# Does the LCCD state diverge with its energy?

**The claim:** when H₂ is stretched through the pole of linearized coupled-cluster doubles (LCCD), the state itself plunges to infinitely low energy and returns from infinitely high energy.

The figure tests this in a two-state model, $\cos\varphi\,\Phi_0-\sin\varphi\,u_1$. Here $\Phi_0$ is the reference determinant, $u_1$ the lowest eigenvector of the doubles block of $H-E_{\rm ref}$, $\lambda_1$ its eigenvalue and $w_1$ its coupling to $\Phi_0$. Colour gives the energy of the *normalized* state. The dots use $\lambda_1/w_1$ calculated for H₂ with a symmetry-constrained RHF reference; the higher doubles eigenvectors are left out.

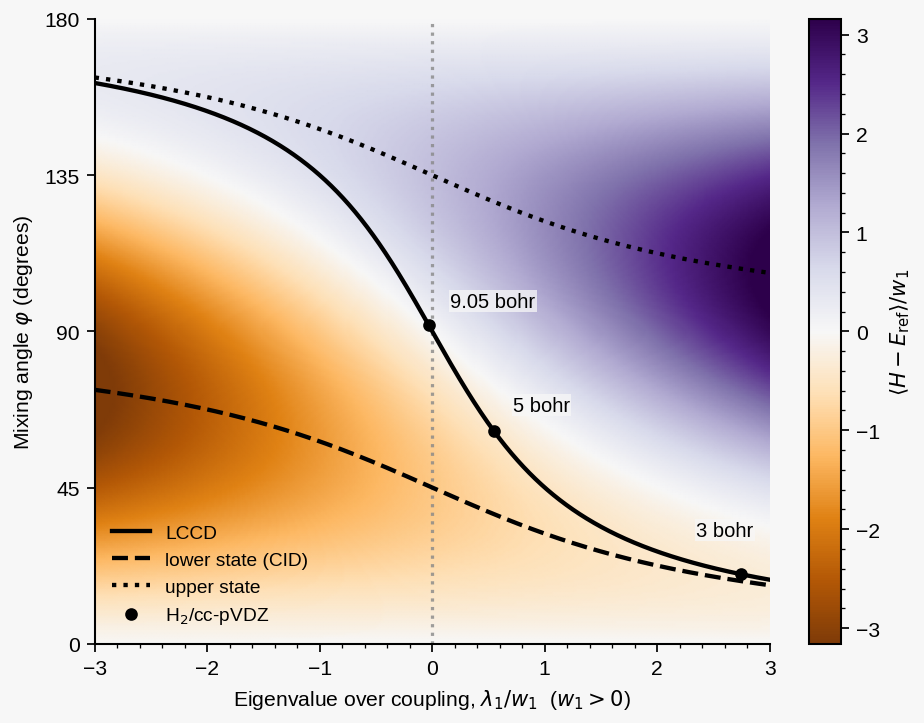

## What happens at the pole

Follow the solid curve across the dotted vertical line, $\lambda_1=0$. It neither breaks nor jumps, and it crosses at 90° on near-white ground. The state there is pure $u_1$, degenerate with the reference.

The infinity comes from the normalization. LCCD fixes the coefficient of $\Phi_0$ at 1, which means dividing the state by $\cos\varphi$. With the LCCD condition $\cot\varphi=\lambda_1/w_1$, the two energies are

$$\frac{E_{\rm LCCD}}{w_1}=-\tan\varphi,\qquad \frac{\langle H-E_{\rm ref}\rangle}{w_1}=-\tfrac12\sin2\varphi .$$

The first diverges at 90° and changes sign. The second never exceeds ½ in size, which is why the solid curve stays on pale colours throughout.

## Normalizing is no rescue

At the 5 bohr dot, $\varphi\approx61^\circ$. The LCCD energy is about $-1.8\,w_1$, while the normalized state has only $-0.42\,w_1$. The true lower root, on the dashed curve, is $-0.76\,w_1$. LCCD therefore reports too low an energy for a state that lies too high.

At the pole the solid curve is 45° from both the dashed and the dotted curve: an equal mixture of the two eigenstates, whose energies $\mp w_1$ average to zero. The state stays finite, but it is the wrong state.